Generalised translational invariance of the exchange-correlation potential

1. Premises and statement

Consider N nonrelativistic electrons of mass m in unbounded three-dimensional space, with no magnetic field. In a model semiconductor, m is the effective mass of one isotropic parabolic band. Potentials are potential energies, an overdot is a time derivative, and spin labels are suppressed. The Hamiltonian is

H = Σ_k [p_k²/(2m) + v(r_k,t)] + λ Σ_{k<l} w(r_k − r_l),   (1)

where p_k = −iħ∇_k and the pair interaction w is an even function of the separation.

The interacting system has λ = 1, external potential v, initial state Ψ₀ and density n(r,t). The Kohn-Sham (KS) system has λ = 0, starts in a state Φ₀, and moves in a potential v_s that produces the same density. We assume that v_s exists. The Hartree potential v_H and the exchange-correlation (xc) potential v_xc are defined by

v_s = v + v_H + v_xc,   v_H[n](r,t) = ∫ w(r − y) n(y,t) d³y.   (2)

Square brackets denote functional dependence, which for v_xc includes the history of the density and both initial states. A spatially uniform term c(t) changes just the overall phase of a state, so potentials are defined up to such a term.

Now carry the density along an arbitrary trajectory x(t):

n′(r,t) = n(r − x(t),t).

A prime marks the moved system. Both initial states receive the starting displacement and velocity through the boost B:

(BΨ₀)(r₁,…,r_N) = exp[(im/ħ) ẋ(0)·Σ_k r_k] Ψ₀(r₁ − x(0),…,r_N − x(0)).   (3)

The result to be derived is

v_xc[n′; BΨ₀, BΦ₀](r,t) = v_xc[n; Ψ₀, Φ₀](r − x(t),t) + c(t).   (4)

The xc potential therefore travels with the electrons without delay or distortion, even when they accelerate.

Both routes use the corresponding property of the Hartree potential. Replacing the integration variable y by y + x in (2) gives

v_H[n′](r,t) = v_H[n](r − x(t),t).   (5)

2. Route 1: transforming the wavefunction

Step 1. Build a candidate state. Let Ψ solve the Schrödinger equation iħ∂_tΨ = HΨ, and define

Ψ′(r₁,…,r_N,t) = exp(iθ/ħ) Ψ(r₁ − x,…,r_N − x,t),

θ = mẋ·Σ_k r_k − N S(t),   dS/dt = mẋ²/2,   S(0) = 0.   (6)

The phase has unit modulus and is symmetric in the electrons. Hence Ψ′ is antisymmetric and has density n′. At t = 0 it equals BΨ₀.

Step 2. Find the potential that drives it. Write T for the kinetic energy operator. Inside the brackets below, Ψ and its derivatives are evaluated at the shifted positions. The chain rule gives

iħ∂_tΨ′ = exp(iθ/ħ) [iħ∂_tΨ + ẋ·Σ_k p_kΨ + (Nmẋ²/2)Ψ − m(ẍ·Σ_k r_k)Ψ].

Moving p_k through the phase factor turns it into p_k + mẋ, so

TΨ′ = exp(iθ/ħ) [TΨ + ẋ·Σ_k p_kΨ + (Nmẋ²/2)Ψ].

On subtraction, the terms containing ẋ cancel:

(iħ∂_t − T)Ψ′ = exp(iθ/ħ) [(iħ∂_t − T)Ψ] − m(ẍ·Σ_k r_k)Ψ′.   (7)

By the Schrödinger equation, the bracket is the potential energy at the shifted positions times Ψ. The interaction is unchanged, because (r_k − x) − (r_l − x) = r_k − r_l. Thus Ψ′ evolves under (1) with the potential

v′(r,t) = v(r − x,t) − mẍ·r.   (8)

The last term is the inertial term. It supplies the force mẍ that each electron needs to follow the trajectory.

Step 3. Repeat for the KS system. Steps 1 and 2 hold for any λ. With λ = 0, the state starting from BΦ₀ has density n′ in the potential

v_s′(r,t) = v_s(r − x,t) − mẍ·r.   (9)

Step 4. Identify the functionals. Assume that the density and the initial state determine the potential up to c(t). The Runge-Gross theorem guarantees this for potentials with a convergent Taylor series in time, provided the surface terms at infinity vanish. Then (8) and (9) are the potentials that belong to n′ and the boosted states. Their inertial terms are identical, so

v_s′(r,t) − v′(r,t) = v_s(r − x,t) − v(r − x,t) + c(t).

By (2), the left side is the Hartree plus xc potential of the moved system. Subtracting (5) gives (4).

3. Route 2: operator equations of motion and local force balance

This route obtains an equation for v_H + v_xc in which the external potential does not appear, and shows that the motion leaves its form unchanged.

Step 1. Write Newton's law for operators. In the Heisenberg picture the state is fixed, and the positions R_k(t) and momenta P_k(t) obey

dR_k/dt = P_k/m,   dP_k/dt = −∇v(R_k,t) − λ Σ_{l≠k} ∇w(R_k − R_l).   (10)

Let δ_k = δ(r − R_k) and {A,C} = AC + CA. The indexes a and b label Cartesian components and are summed when repeated. With ⟨…⟩ the average in the initial state, define the density, particle current, momentum flux and interaction force density:

n = Σ_k ⟨δ_k⟩,
j_a = Σ_k ⟨{P_ka, δ_k}⟩/(2m),
Π_ab = Σ_k ⟨{P_ka, {P_kb, δ_k}}⟩/(4m),
f = −Σ_k Σ_{l≠k} ⟨δ_k ∇w(R_k − R_l)⟩.

The commutator with H gives dδ_k/dt = −∂_b{P_kb, δ_k}/(2m). Together with (10), this yields the balances of particle number and momentum:

∂_t n = −∇·j,   m ∂_t j_a = −n ∂_a v − ∂_bΠ_ab + λf_a.   (11)

Take the divergence of the second equation and insert the first:

∇·(n∇v) = m ∂_t²n − ∂_a∂_bΠ_ab + λ∇·f.   (12)

Step 2. Eliminate the external potential. Write (12) for the KS system, with current jˢ and momentum flux Πˢ, and subtract the interacting version. The densities agree, so ∂_t²n drops out. With v_Hxc = v_H + v_xc,

∇·(n∇v_Hxc) = Q,   Q = ∂_a∂_b(Π_ab − Πˢ_ab) − ∇·f.   (13)

Step 3. Establish uniqueness. Suppose a function D satisfies ∇·(n∇D) = 0, with n > 0 and no flux of nD∇D through the surface at infinity. Multiplying by D and integrating by parts gives ∫ n|∇D|² d³r = 0, so D is uniform. Equation (13) therefore fixes v_Hxc up to c(t).

The same lemma ties the potential to the density. Let two potentials with convergent Taylor series in t produce the same density from the same state. Suppose the first nonuniform Taylor coefficient D of their difference has order ν. The νth time derivatives of Π and f at t = 0 follow from ν commutators with H and contain coefficients of the potential up to order ν − 1, so they agree in the two cases. Differentiating (12) ν times and subtracting leaves ∇·(n∇D) = 0 at t = 0. Then D is uniform, a contradiction, and the potentials differ by c(t) at most.

Step 4. Move the operators. Define

R_k′ = R_k + x(t),   P_k′ = P_k + mẋ(t).

Adding numbers preserves the commutation relations and the separations R_k − R_l. The new operators obey (10) with the external force −∇v(R_k′ − x,t) + mẍ, which is again the gradient of a potential. By (3), their initial values are B†R_k(0)B and B†P_k(0)B.

Assume that (10) has a unique solution for given initial operators. Averages of the primed operators in Ψ₀ then describe a system started in BΨ₀. Inserting them into the definitions of Step 1 gives

n′ = n,   j′ = j + nẋ,   f′ = f,
Π′_ab = Π_ab + m(ẋ_a j_b + ẋ_b j_a) + m n ẋ_a ẋ_b,   (14)

with left sides at r and right sides at r − x. The same construction applies to the KS system started in BΦ₀. Both moved systems have the prescribed density n′, so by Step 3 they are the systems that define v_xc[n′; BΨ₀, BΦ₀].

Step 5. Transform the source Q. In the difference Π′ − Πˢ′, the terms m n ẋ_a ẋ_b cancel. The remaining addition is m(ẋ_a J_b + ẋ_b J_a), where J = j − jˢ. Since ẋ is independent of position,

∂_a∂_b [m(ẋ_a J_b + ẋ_b J_a)] = 2m (ẋ·∇)(∇·J).

Both currents obey the continuity equation in (11) with the same density, so ∇·J = 0 and the addition vanishes. Hence Q′(r,t) = Q(r − x,t).

The shifted function v_Hxc(r − x,t) therefore solves (13) for the moved system. By Step 3 it equals v_Hxc′(r,t) up to c(t). Subtracting (5) gives (4).

4. What each route assumes

Both routes rest on four premises.

• The kinetic energy is p²/(2m), with the same m in both systems. With a different KS mass m_s, (8) and (9) would leave an extra term (m − m_s)ẍ·r in (4).

• The interaction depends on separations, and no fixed boundary restricts the displacement. This keeps the interaction unchanged in (7) and (14).

• Both initial states are boosted. The phase in (3) supplies the initial current nẋ(0) that the moving density requires. If x(0) and ẋ(0) vanish, B is the identity.

• The original density is produced by both an interacting and a KS system. Each route then constructs the two moved systems.

Route 1 needs a twice differentiable trajectory and takes the uniqueness of the potential as a premise. It holds in any class of potentials that has this uniqueness and contains the original and the moved potentials. It takes no spatial derivative of v or w, and it delivers the moved wavefunction together with its phase.

Route 2 needs the forces, Π, f and the derivatives used above to exist, and the operator equations to have unique solutions. It proves the uniqueness of the potential from a positive density, vanishing surface terms and convergent Taylor series in time for the original and moved potentials. It uses no time-dependent wavefunction and does not require the KS current to equal the interacting current.

Neither route assumes weak interaction, slow motion, small displacement or a particular shape of confinement.

5. Application: a moving quantum dot

Take 20 electrons in a model semiconductor of uniform permittivity, confined by v = mω²r²/2, and assume the premises above. The assumed parameters are m = 0.2 electron masses and ħω = 1 meV. Let Ψ₀ and Φ₀ be stationary states with the same density n₀(r), so that the dot at rest has a static xc potential v_xc⁰(r).

First move the dot at a constant velocity u of magnitude 1000 m/s. Then x = ut and the inertial term vanishes. By (3), each electron coordinate in the initial states acquires a plane-wave factor of wavenumber m|u|/ħ = 1.73 × 10⁴ cm⁻¹. By (4), the xc potential is v_xc⁰(r − ut) + c(t).

Next accelerate the dot uniformly from rest to that speed in 10 ps. The inertial term corresponds to an electric field of magnitude m|ẍ|/e = 114 V/m, with e the elementary charge. Completing the square in (8) gives

v′ = (mω²/2)|r − x − ẍ/ω²|² + c(t).

The minimum of the well must therefore lead the electron cloud by |ẍ|/ω² = 0.0433 nm in this model. The xc potential is v_xc⁰(r − x(t)) + c(t): it follows the cloud and is displaced from the well.

Equation (4) also tests approximations. A local, instantaneous rule v_xc = g(n(r,t)) satisfies it for any function g, because shifting n shifts g(n). A local rule with a delay τ, v_xc = g(n(r,t − τ)), gives g(n₀(r − ut + uτ)) for the steadily moving dot at t > τ, whereas (4) requires g(n₀(r − ut)). For an assumed delay of 1 ps, this potential trails its required position by |u|τ = 1 nm.

The exact xc potential, the delayed rule and the well are compared in the figure through their displacements from the cloud centre x(t), for t ≥ τ = 1 ps during the uniform acceleration to 1000 m/s in 10 ps. The exact potential stays on the cloud, and the minimum of the well leads it by a constant 0.0433 nm. The delayed potential is centred on x(t − τ), so it trails by |ẍ|τ(t − τ/2), which grows to 0.95 nm at the end of the acceleration.

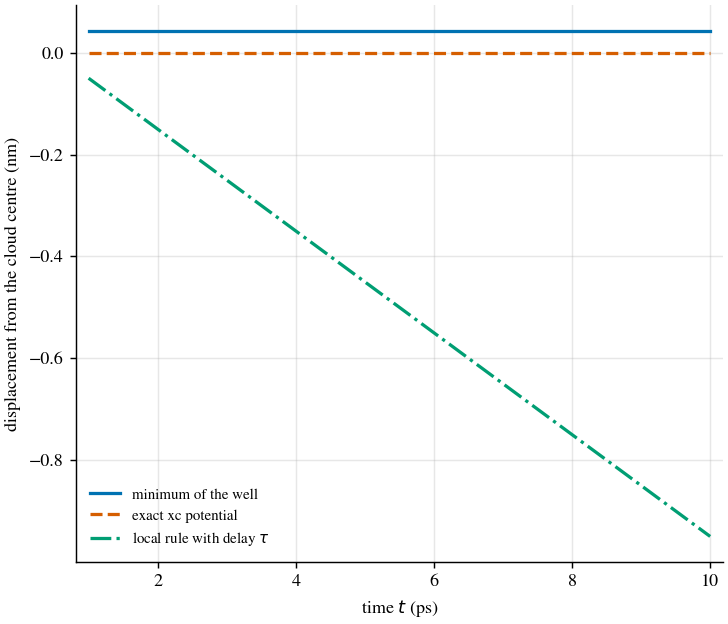

